# X-ray discharge of a floating gate: three pair states and one charge node

**Question.** A NOR cell with a tunnel oxide of thickness $d=$ 10 nm holds electrons on its floating gate and goes through board-level X-ray inspection. Holes freed in the oxide drift to the gate and cancel part of the charge. I want the smallest model in which the hole yield depends on the oxide field as $E/(E+E_c)$, and the discharge law that follows from it.

## Conventions and premises

The gate carries the charge $-\sigma$ per area, with $\sigma>0$. I write $E>0$ for the magnitude of the oxide field, which points from the channel to the gate and so drives holes to the gate. The elementary charge is $q>0$, the oxide permittivity is $\varepsilon$, and $D$ is the dose absorbed in the oxide, in Gy (1 Gy = 1 J/kg). The number of pairs created per volume and per dose, before any recombination, is $g$.

My premises are these:

1. All field lines from the gate charge end on the channel through the tunnel oxide, and there is no built-in voltage. Then $\sigma=\varepsilon E$.
2. Pairs that reach the gate come from this oxide alone, and they are created uniformly in it.
3. A pair that escapes recombination delivers its hole to the gate and its electron to the channel. Nothing is trapped on the way.
4. The field hardly changes during the life of one pair, so I hold it fixed there. Carriers in transit do not distort it.
5. No other process moves charge on or off the gate.

## The three-state pair

A new pair starts in state P (close pair). It ends in R (recombined) or in S (separated). I let recombination have a constant rate $k_r$ and separation a rate $bE$, proportional to the drift speed. With the probabilities ordered as (P, R, S),

$$
\frac{d}{dt}\begin{pmatrix}p_P\\p_R\\p_S\end{pmatrix}
=\begin{pmatrix}-(k_r+bE)&0&0\\k_r&0&0\\bE&0&0\end{pmatrix}
\begin{pmatrix}p_P\\p_R\\p_S\end{pmatrix},\qquad p_P(0)=1 .
$$

The first row gives $p_P=e^{-(k_r+bE)t}$. Integrating the third row gives

$$
p_S(t)=\frac{bE}{k_r+bE}\left[1-e^{-(k_r+bE)t}\right].
$$

At long times the separated fraction is the yield

$$
Y(E)=\frac{E}{E+E_c},\qquad E_c=\frac{k_r}{b}.
$$

So $E_c$ is the field at which separation and recombination are equally fast, and there $Y=1/2$.

All three states are needed. Without R every pair separates and $Y=1$. Without S no hole reaches the gate. The field dependence comes from the competition between one rate that contains $E$ and one that does not.

## The charge node

A dose step $dD$ creates $g\,d\,dD$ pairs per gate area. The fraction $Y$ escapes, and each escaped pair brings the full charge $+q$ to the gate, wherever in the oxide it was born. Hence

$$
d\sigma=-q\,g\,d\,Y(E)\,dD .
$$

With $\sigma=\varepsilon E$ this becomes

$$
\frac{dE}{dD}=-\kappa\,\frac{E}{E+E_c},\qquad \kappa=\frac{q\,g\,d}{\varepsilon}.
$$

I separate the variables,

$$
\left(1+\frac{E_c}{E}\right)dE=-\kappa\,dD ,
$$

and integrate from the initial field $E_i$ at zero dose:

$$
\boxed{\,E-E_i+E_c\ln\frac{E}{E_i}=-\frac{q\,g\,d}{\varepsilon}\,D\,}
$$

To solve for the field I use the dose scale $D_0=E_c/\kappa$ and the scaled quantities $x=E/E_c$, $x_i=E_i/E_c$, $s=D/D_0$. The law reads $x+\ln x=x_i+\ln x_i-s$. Exponentiating both sides gives $x\,e^{x}=x_i\,e^{x_i-s}$. The left side rises steadily for $x>0$, so there is one solution, and it is the principal branch $W$ of the Lambert function:

$$
E(D)=E_c\,W\!\left(\frac{E_i}{E_c}\,e^{(E_i-\kappa D)/E_c}\right).
$$

## Linear first, exponential last

I compare two slopes with their limiting values. From the rate equation,

$$
\frac{1}{\kappa}\left|\frac{dE}{dD}\right|=\frac{E}{E+E_c}=Y,
\qquad
D_0\left|\frac{d\ln E}{dD}\right|=\frac{E_c}{E+E_c}=1-Y .
$$

The first ratio is 1 for a strictly linear discharge at slope $\kappa$. It falls short of 1 by the recombined fraction. The second ratio is 1 for a strictly exponential discharge with dose constant $D_0$. It falls short of 1 by the escaped fraction. The two regimes therefore trade places at $E=E_c$, where both ratios equal 1/2.

This also fixes the condition for seeing both regimes. If $E_i\gg E_c$, the discharge starts out linear and ends exponential. If $E_i\ll E_c$, it is exponential from the start, and no linear stage exists.

For the late stage I write $z=x_i e^{x_i-s}$. Since $W(z)=z\,e^{-W(z)}$ and $W(z)>0$, I have $W(z)<z$, and putting this back gives

$$
z\,e^{-z}<W(z)<z .
$$

At large dose $z\to0$, and the field approaches $E_i\,e^{E_i/E_c}\,e^{-D/D_0}$ from below. The late exponential, traced back to zero dose, starts at a factor $e^{E_i/E_c}$ above the true initial field. A fit of the tail alone would thus misjudge the stored charge by that factor.

## Numbers for a model cell

I have no measured oxide data here, so I take a model oxide with the assumed relative permittivity 4, the assumed pair density $g=$ 8 × 10¹⁴ per cm³ and Gy, and the assumed crossover field $E_c=$ 0.05 V/nm. The assumed initial field is $E_i=$ 0.2 V/nm, which puts 2 V across the oxide. All results below belong to this model.

The dose scale is $D_0=$ 1380 Gy. I follow the field through successive halvings. Going from $E$ to $E/2$ takes, by the law,

$$
\Delta D_{1/2}(E)=\frac{E/2+E_c\ln2}{\kappa}.
$$

| $E/E_i$ | $E$ (V/nm) | yield $Y$ | dose so far (Gy) | dose for the next halving (Gy) |
|---|---|---|---|---|
| 1 | 0.2 | 0.800 | 0 | 3720 |
| 1/2 | 0.100 | 0.667 | 3720 | 2340 |
| 1/4 | 0.0500 | 0.500 | 6060 | 1650 |
| 1/8 | 0.0250 | 0.333 | 7710 | 1300 |

The halving dose shrinks down the table. Its term $E/2$ is the linear part, and its term $E_c\ln2$ is the exponential part. As $E\to0$ the first vanishes, and the halving dose settles at $D_0\ln2=$ 958 Gy. The third row is the crossover, because here $E_i/4=E_c$.

I also test the straight line. The tangent at zero dose has slope $-\kappa E_i/(E_i+E_c)$, and it reaches zero field at $D=(E_i+E_c)/\kappa=$ 6910 Gy. At that dose the argument of $W$ is $x_i/e$, and the model still holds a field of 0.0359 V/nm, or 17.9 % of the initial one. The line predicts an empty gate; the falling yield protects the remaining charge.

The field leaves the tangent gradually and keeps a long tail past the dose at which the straight line reaches zero. The plot shows the oxide field against dose for both, with $E_i=$ 0.2 V/nm, $E_c=$ 0.05 V/nm, $d=$ 10 nm, relative permittivity 4 and $g=$ 8 × 10¹⁴ per cm³ and Gy held fixed. The horizontal line marks the crossover field $E_c$.

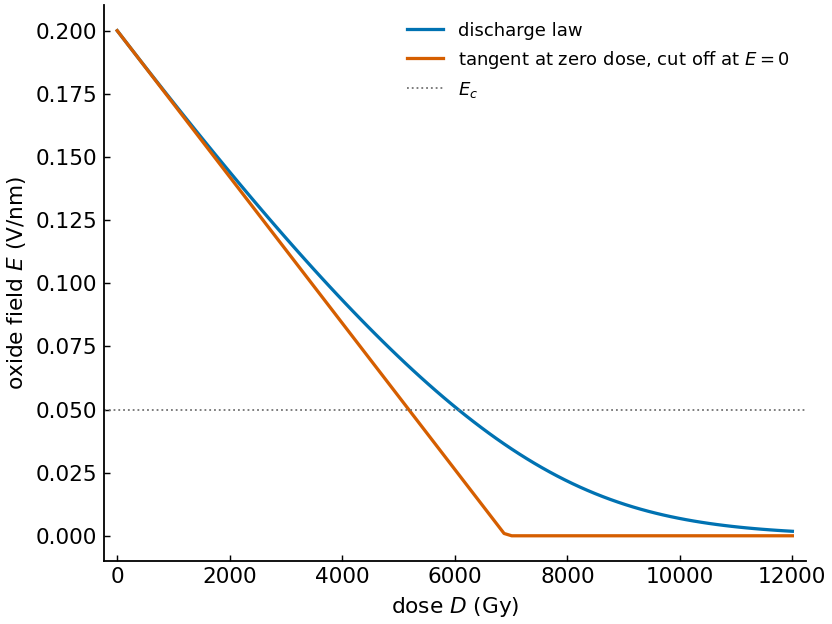

**One inspection pass.** Let one pass deposit 1 Gy in the oxide. The closed form gives a drop in oxide voltage of 0.290 mV. Because the law contains the dose through the sum $D$ alone, repeated passes simply add, as long as premise 5 holds between them. A charge loss of 10 % needs

$$
D_{10}=\frac{E_i/10+E_c\ln(10/9)}{\kappa},
$$

which is 698 Gy, or 698 such passes.

## The same model with whole electrons

So far $\sigma$ was continuous. I now count electrons, to see where the logarithm comes from and what a single cell does.

Let the gate have area $A$ and hold $n$ electrons. Each contributes the field $q/(\varepsilon A)$, so $E_n=nq/(\varepsilon A)$. The crossover field corresponds to $n_c=\varepsilon A E_c/q$ electrons. I assume that pairs are created independently of each other, as a Poisson process in dose, with $g\,d\,A$ pairs per dose on average. Each escapes with probability $n/(n+n_c)$ and then removes one electron. The removal rate per dose on rung $n$ is

$$
r_n=g\,d\,A\,\frac{n}{n+n_c}.
$$

The waiting dose on each rung is exponentially distributed with mean $1/r_n$. Adding the means from $N$ electrons down to $m\ge1$ gives

$$
\bar D=\sum_{n=m+1}^{N}\frac1{r_n}
=\frac{1}{g\,d\,A}\left[N-m+n_c\,(H_N-H_m)\right],
\qquad H_n=\sum_{j=1}^{n}\frac1j .
$$

Multiplying by $\kappa=g\,d\,A\cdot q/(\varepsilon A)$ turns this into

$$
\kappa\bar D=E_i-E+E_c\,(H_N-H_m).
$$

This is the boxed law term by term, with $\ln(N/m)$ replaced by a difference of harmonic numbers. The linear term counts the removed electrons. The logarithm collects the extra pairs that were created but recombined.

**Four electrons.** The smallest ladder that runs from $E_i=4E_c$ to $E_c$ has $N=4$, $n_c=1$ and $m=1$. In units of $D_0=n_c/(g\,d\,A)$ the three mean waiting doses are $5/4$, $4/3$ and $3/2$, each longer than the one before. They add up to 4.083, while the continuous law gives $3+\ln4=$ 4.386.

**Refinement.** I keep the fields and multiply the electron numbers by $k$, so that $N=4k$ and $n_c=m=k$. The scaled mean dose is $3+H_{4k}-H_k$. Because $1/u$ decreases,

$$
\int_n^{n+1}\frac{du}{u}<\frac1n<\int_{n-1}^{n}\frac{du}{u}.
$$

Summing over $n=m+1,\dots,N$ gives

$$
\ln\frac{N+1}{m+1}<H_N-H_m<\ln\frac Nm .
$$

The continuous law thus overestimates the mean dose, and the excess in units of $D_0$ is below $\ln(1+1/m)<1/m=1/k$.

The scatter between cells vanishes too. The waiting doses are independent, and each has a variance equal to its squared mean. In units of $D_0^2$ the total variance is

$$
v_k=\frac1{k^2}\sum_{n=k+1}^{4k}\left(1+\frac kn\right)^2<\frac{12}{k},
$$

since there are $3k$ terms and each bracket is below 2.

| $k$ | mean dose$/D_0$ | standard deviation$/D_0$ |
|---|---|---|
| 1 | 4.083 | 2.36 |
| 10 | 4.350 | 0.800 |
| 100 | 4.383 | 0.255 |
| $\infty$ | 4.386 | 0 |

Both columns converge to the continuous law, so for $k\to\infty$ at fixed fields the dose at which a single cell crosses $E_c$ becomes sharp.

**Back to the cell.** I take the assumed value $n_c=$ 100 electrons. With the oxide above this means a gate area of 9050 nm² and 400 electrons at the start, which is the row $k=100$. The dose to reach $E_c$ is then 6050 Gy on average, with a standard deviation of 353 Gy from cell to cell.

For one inspection pass the first rung is enough. The probability that a cell loses no electron at all is $e^{-r_N D}$, which is 0.944 for the dose of one pass. The voltage drop found earlier is smaller than the step of 5 mV that one electron makes. It describes the average over many such cells, while each single cell moves in whole steps.

## Comparison with the general statement

For any positive yield function the charge balance gives

$$
D=\frac{\varepsilon}{q\,g\,d}\int_{E}^{E_i}\frac{dE'}{Y(E')} .
$$

The three-state pair supplies $1/Y=1+E_c/E'$, and the integral is the boxed law with no further approximation. The correspondence is:

- **Constant 1 in $1/Y$:** one created pair for each removed electron. It yields $E_i-E$ and the linear regime.
- **Term $E_c/E'$:** recombined pairs for each removed electron. It yields $E_c\ln(E_i/E)$ and the exponential regime.
- **Limit $k_r\to0$:** $E_c\to0$, and the discharge is linear down to an empty gate at the finite dose $E_i/\kappa$.
- **Any $k_r>0$:** the logarithm diverges as $E\to0$, so in the continuous model no finite dose empties the gate.

The law rests on premises 1 to 5, on the two rates $k_r$ and $bE$, and on continuous charge. The electron ladder replaces the last of these and returns the same law when the number of electrons grows at fixed field.